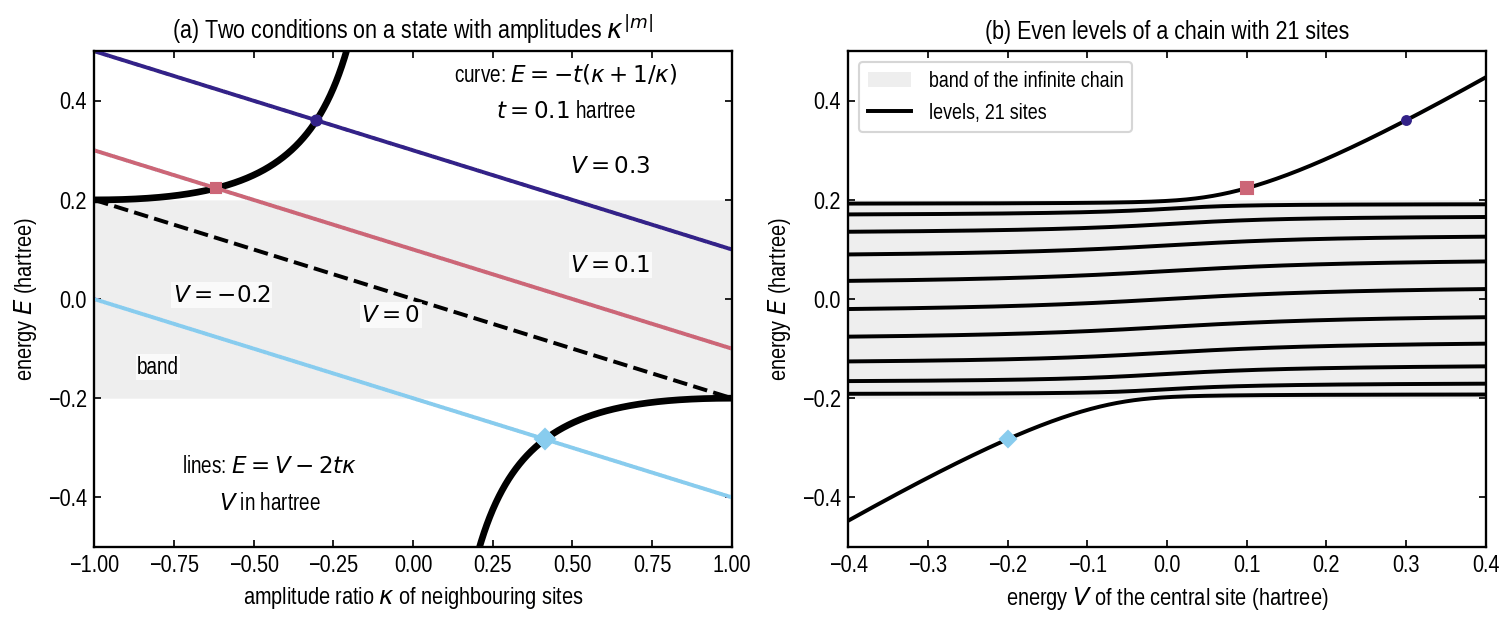

The model is an infinite chain with matrix element $-t$ between neighbours. The central site has energy $V$, all others zero. A state bound to the centre has amplitude $\kappa^{|m|}$ at $m$ sites from it, with $|\kappa|<1$. In panel (a), the thick curve is the condition away from the centre, and each thin line is the condition at the centre.

**1. Why does the uniform chain, $V=0$, have no bound state?**

Follow the dashed line to the places where it meets the thick curve. Both lie at the edges of the panel, where $|\kappa|=1$. There the amplitude has the same size on every site, so nothing is bound.

**2. Why does any positive $V$, however small, bind exactly one state?**

Start at the left edge. Raising the line by $V$ puts it above the upper branch there. Moving right, the line falls while the branch climbs without limit as $\kappa\to0^-$, so they must cross, and only once. The lower branch gives no second solution: it never rises above $-2t$, while for $V>0$ the line stays above that value.

The crossing has negative $\kappa$: neighbouring amplitudes alternate in sign, which costs energy when the matrix element is $-t$. This is how a state can sit above the band.

**3. How much of the state marked by the dark blue circle sits on the central site?**

Changing $V$ changes the energy of that site alone, so the slope $dE/dV$ of a level equals its weight there. In panel (b), the top level rises from about 0.28 to 0.45 hartree between $V=0.2$ and $0.4$ hartree, a mean slope of about $0.17/0.20=0.85$.

Panel (a) offers an independent route. Summing the squared amplitudes gives the central weight
$$w=\frac{1-\kappa^2}{1+\kappa^2}.$$
Read $\kappa$ below the circle and insert it: the result should agree with the slope to within a few hundredths. Repeat this for the salmon square and $w$ drops below one half. That state is bound by the central site, yet lives mostly on the others.

**4. Does the top level of the 21-site chain also leave the band as soon as $V$ is positive?**

Panel (b) seems to say so, but the answer is no. The amplitudes must reach zero at $|m|=11$, one step beyond the last site. At $V=0$ the top level is therefore the standing wave $(-1)^m\cos(\pi m/22)$, with energy $2t\cos(\pi/22)\approx0.198$ hartree. That is below the band edge by less than the thickness of the drawn line. So $V$ must first lift the level to $E=2t$.

Exactly at that energy, the condition away from the centre allows amplitudes that alternate in sign and shrink linearly, here $(-1)^m(11-|m|)$. The central condition then reads
$$2t=V+2t\cdot\frac{10}{11},\qquad V=\frac{2t}{11}\approx0.018\ \text{hartree}.$$

With $L$ sites on each side, the 11 becomes $L+1$. The threshold therefore vanishes only as the chain grows without limit: binding by an arbitrarily weak $V$ needs unlimited room for the tail.